SEAM LENGTH IN CONFORMAL FILLING OF A VERTICAL TRENCH

RESULT

A trench has vertical walls, a flat floor, width w and depth h, with h > w/2. Copper grows on all of its surfaces at the same normal speed v. The films on the two walls meet at the time

    t_c = w/(2v).

At that moment the floor film is w/2 thick. The wall films meet along a central seam that begins at height w/2 above the floor and ends at the trench mouth. Its length is

    L = h − w/2.

Worked case: a model interconnect line filled by electroless copper, with an opening 60 nm wide and 150 nm deep when copper growth begins. The seam is 120 nm long, which is a fraction 0.800 of the depth. With an assumed growth speed of 0.5 nm/s, the walls meet after 60 s. The speed sets this time but does not enter the seam length.

This page derives the result twice. Route 1 asks when the copper reaches each point of the trench. Route 2 keeps accounts of the open area and of the length of the growing front.

SETUP AND CONVENTIONS

Coordinates. We work in the cross-section perpendicular to the line. The x axis runs across the trench, with x = 0 on the midplane. The y axis points up, with y = 0 on the original floor. The starting surface consists of

    the floor:  y = 0, |x| ≤ w/2
    the walls:  x = ±w/2, 0 ≤ y ≤ h
    the field:  y = h, |x| ≥ w/2.

The mouth plane is y = h, the level of the original field surface.

Premises shared by both routes:

(a) The line is long and has the same cross-section everywhere, so the problem is two-dimensional.

(b) Floor, walls and field all begin to grow at t = 0.

(c) At any one instant the normal speed is the same at every point of the growing front. It does not depend on position, on surface orientation or on curvature.

(d) Copper that has been deposited stays in place. Where two fronts meet, growth at that point ends.

Film thickness as a clock. Let s be the thickness grown on a flat surface up to time t. It is the time integral of v. For constant v it is s = vt. Both derivations use s in place of t, so they also cover a speed that changes with time, provided that premise (c) holds at each instant. Constant v is needed just to turn s into the time s/v.

What counts as seam. A point belongs to the seam if two fronts reach it at the same moment while moving in opposite directions. If two fronts reach a point together from directions that are not opposite, the point belongs to an oblique joint. Oblique joints are not included in L.

ROUTE 1: WHEN DOES THE COPPER REACH EACH POINT?

Step 1. Turn growth into distance.

Under premise (c), Huygens' construction gives the deposit. Draw a disc of radius s around every point of the starting surface. The part of the originally open region covered by these discs is the copper present at thickness s.

A point Q in the open region is therefore reached when s equals the distance from Q to the nearest point of the starting surface. Call this distance D(Q). The straight segment from Q to that nearest point crosses no other part of the surface, because a crossing would itself be a nearer point. The segment thus runs through open space, as a growth path must.

Step 2. Find the distance to each part of the surface.

Take a point (x, y) inside the trench, with |x| < w/2 and 0 < y ≤ h.

Right wall. Its points are (w/2, u) with 0 ≤ u ≤ h. The distance is

    √((w/2 − x)² + (u − y)²).

It is smallest at u = y, which is a height that the wall has. The minimum is w/2 − x.

Left wall. The same argument gives w/2 + x.

Floor. The nearest floor point lies directly below, at (x, 0). The distance is y.

Field. A point on the right-hand field has a horizontal separation of at least w/2 − x from (x, y). Its distance is therefore at least that of the right wall. The left-hand field compares with the left wall in the same way. The field never reaches a point in the trench ahead of the nearer wall.

Step 3. Take the smallest distance.

The nearer wall is at distance w/2 − |x|. Hence, inside the trench,

    D(x, y) = min(w/2 − |x|, y).

This formula is a complete timetable of the filling below the mouth plane.

Step 4. Read the timetable on the midplane.

At x = 0 it becomes

    D(0, y) = min(w/2, y).

There are two ranges:

    For 0 < y < w/2, D = y. The floor film arrives first.
    For w/2 < y ≤ h, D = w/2. Both wall films arrive first, and they arrive together.

In the upper range D does not depend on y. The whole upper part of the midplane therefore closes at one moment, when s = w/2. For constant v this is t_c = w/(2v).

Step 5. Check the directions of arrival.

The front moves in the direction in which D increases fastest. The film from the right wall moves in the direction (−1, 0), and the film from the left wall moves in the direction (+1, 0). These directions are opposite, so the upper part of the midplane is seam by our definition.

Simultaneous arrival also occurs where a wall and the floor are equally near:

    w/2 − |x| = y.

This gives two diagonal lines, which start at the bottom corners and meet at (0, w/2). A wall film moves horizontally and the floor film moves vertically, so their directions are perpendicular. The diagonals are oblique joints. At their common end (0, w/2) the floor film and both wall films arrive together, and the seam begins.

Step 6. Find where the seam ends at the top.

Consider a midplane point above the mouth, at y = h + z with z > 0. The nearest points of the walls and the field are the two top corners, (±w/2, h). Each is at distance

    d = √(w²/4 + z²).

The floor is farther away, because

    (h + z)² − d² = h² + 2hz − w²/4 > 0 when h > w/2.

The fronts from the two corners arrive together, moving along (−w/2, z)/d and (w/2, z)/d. The cosine of the angle between these directions is

    cos θ = (z² − w²/4)/(z² + w²/4).

Opposite directions require cos θ = −1. This equation gives z = 0. Above the mouth plane the meeting line continues as an oblique joint, so the seam ends at y = h.

Off the midplane, one side of the trench is nearer than the other, so fronts from the left and right cannot arrive together. No further seam exists.

The level stretch of the curve is the seam: between y = w/2 and y = h, every point of the midplane is reached at the same film thickness, s = w/2. Below it the arrival thickness rises with height as the floor film climbs, and above the mouth it rises again along the oblique joint. The curve shows the film thickness at which copper reaches each height on the midplane, for a trench 60 nm wide and 150 nm deep.

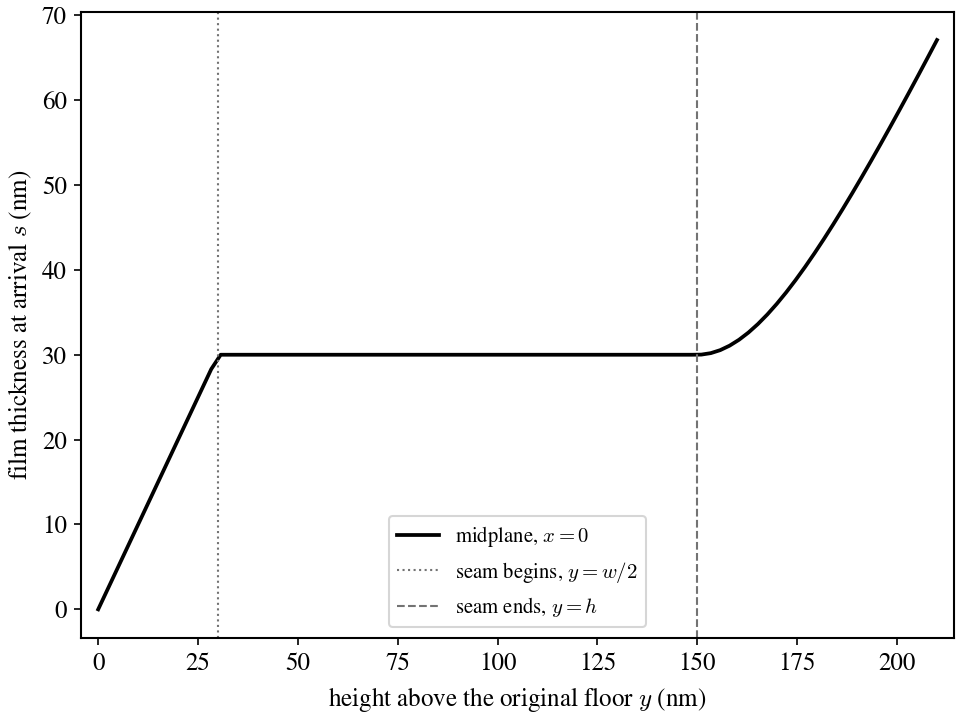

Step 7. Subtract the heights.

The seam runs from y = w/2 to y = h. Therefore

    L = h − w/2.

In the worked case it begins 30 nm above the floor and ends at 150 nm.

What the same timetable says about the top surface.

For s > w/2 the meeting point of the two corner fronts lies at

    y = h + √(s² − w²/4).

The flat film on the field has its surface at y = h + s. Above the trench there is therefore a notch of depth

    s − √(s² − w²/4).

At a film thickness of 60 nm the notch in the worked case is 8.04 nm deep. Its depth shrinks as s grows, since it equals (w²/4)/(s + √(s² − w²/4)). The seam below it keeps its length, because under premise (d) the copper there no longer moves.

ROUTE 2: HOW MUCH AREA AND HOW MUCH FRONT ARE LEFT?

This route uses no distance map. It follows two quantities below the mouth plane:

    A(s): the open area of the cross-section
    P(s): the length of the growing front.

At the start A = wh and P = 2h + w, from two walls and one floor. The mouth itself is open and does not count as front.

Step 1. Relate the loss of area to the front length.

Let the film thicken by a small amount ds. A piece of front of length dl sweeps out an area dl ds. Overlaps at the corners are of order ds² and drop out in the limit. Adding up all the pieces gives

    dA/ds = −P.

Copper growing on the field adds nothing to this balance. It moves upwards from the mouth plane, and the fronts that spread from the top corners turn from horizontal to vertical motion at or above that plane.

Step 2. Find how a corner shortens the front.

Two straight fronts meet at a corner. Let β be the angle between them on the open side, with β < 180°. Both fronts advance by ds. The new corner lies on the bisector of β, at distance ds/sin(β/2) from the old one. Its perpendicular distance from each old front is ds. By Pythagoras, its displacement along each front is

    √(ds²/sin²(β/2) − ds²) = ds cot(β/2).

Each of the two fronts loses this length. At the bottom of the trench β = 90°, so cot(β/2) = 1 and each front loses ds. The fronts keep their directions as they advance, so β stays at 90°.

Step 3. Add up all the ends of the front.

There are two bottom corners, and each removes 2 ds. At the mouth plane the wall fronts are vertical. They move sideways along the plane, and their upper ends neither gain nor lose length. The total is

    dP/ds = −4.

With the starting value this gives

    P(s) = 2h + w − 4s.

The separate accounts are also useful. The floor front loses s at each end, and each wall front loses s at its lower end:

    floor front:       w − 2s
    each wall front:   h − s.

Step 4. Integrate the area.

Insert P(s) into dA/ds = −P and integrate from s = 0:

    A(s) = wh − (2h + w)s + 2s²
         = (w − 2s)(h − s).

Step 5. Find the moment of closure.

The open area vanishes at s = w/2 or at s = h. The smaller value comes first. Since h > w/2, closure occurs at s = w/2, which for constant v is again t_c = w/(2v).

Step 6. Measure the front that is left.

At closure the area is zero, but the front length is

    P(w/2) = 2h + w − 2w = 2h − w.

The floor front has shrunk to w − 2(w/2) = 0. All the remaining length therefore belongs to the two walls. By mirror symmetry the wall fronts are equally long, and they now lie against each other on the midplane. Each unit length of seam uses one unit length from each wall. Hence

    L = P(w/2)/2 = h − w/2.

The upper ends of the wall fronts are at the mouth plane, so the lower end of the seam is at y = h − L = w/2. This agrees with Route 1.

The accounts in numbers.

For the worked case the balance gives:

    s = 0 nm:  front 360 nm, open area 9000 nm²
    s = 10 nm:  front 320 nm, open area 5600 nm²
    s = 20 nm:  front 280 nm, open area 2600 nm²
    s = 30 nm:  front 240 nm, open area zero

Half of the last front length is the seam length, 120 nm.

Where the copper comes from.

Before closure the floor front sweeps out an area equal to the integral of w − 2s from s = 0 to w/2, which is w²/4. The two wall fronts sweep out the integral of 2(h − s) over the same range, which is wh − w²/4. Together they fill the area wh. In this model the seam is thus a surface of contact without missing volume. The floor supplies the fraction w/(4h) of the copper below the mouth plane, which is 0.100 in the worked case.

The shallow trench.

The same accounts show what the condition on h does. If h < w/2, the first zero of A is at s = h. The wall fronts below the mouth plane then have length h − s = 0, while a floor front of length w − 2h remains. The floor film has reached the mouth plane before the walls could meet, and there is no seam below that plane. At h = w/2 both lengths vanish together and L = 0.

WHAT EACH ROUTE ASSUMES

Shared by both. Premises (a) to (d), vertical walls, a flat floor and h > w/2. Constant v is used for t_c but not for L.

Route 1. The added ingredient is Huygens' construction: the copper reaches a point when the film thickness equals the distance to the nearest starting surface. At the top corners this makes the front spread as circular arcs. The route compares the distances to all parts of the surface, including the field. In return it gives the position of the seam, its upper end, the diagonal joints and the notch above the trench.

Route 2. The added ingredients are the area balance, the corner rule for straight fronts and the mirror symmetry of the trench. The route needs the wall fronts to stay vertical up to the mouth plane. It does not need the shape of the copper above that plane. In return it gives the remaining front length and the shares of copper supplied by floor and walls.

What happens if the floor grows faster.

Premise (c) fixes the term w/2 in the result. To see this, keep the wall speed uniform but let the floor grow ρ times as fast as the walls, with constant ρ. Assume also that the floor and wall fronts stay flat and that each corner lies where they intersect. Let s now be the wall thickness. The floor film then has thickness ρs.

In the language of Route 1, the floor film reaches height y on the midplane at s = y/ρ, and the wall films arrive at s = w/2. They arrive together at y = ρw/2, which is the new lower end of the seam.

In the language of Route 2, each wall front has length h − ρs and the floor front has length w − 2s. The area balance becomes

    dA/ds = −2(h − ρs) − ρ(w − 2s),

which integrates to A = (w − 2s)(h − ρs). If ρ < 2h/w, the walls meet first, at s = w/2, and each wall front still has the length

    L = h − ρw/2.

Setting ρ = 1 restores the conformal result. For an assumed ratio ρ = 2, the seam in the worked case is 90 nm long. It vanishes when ρ reaches 2h/w, which is 5 for this trench. At that ratio the floor film arrives at the mouth plane just as the walls meet. For a larger ratio it arrives earlier, and no seam forms below the mouth plane.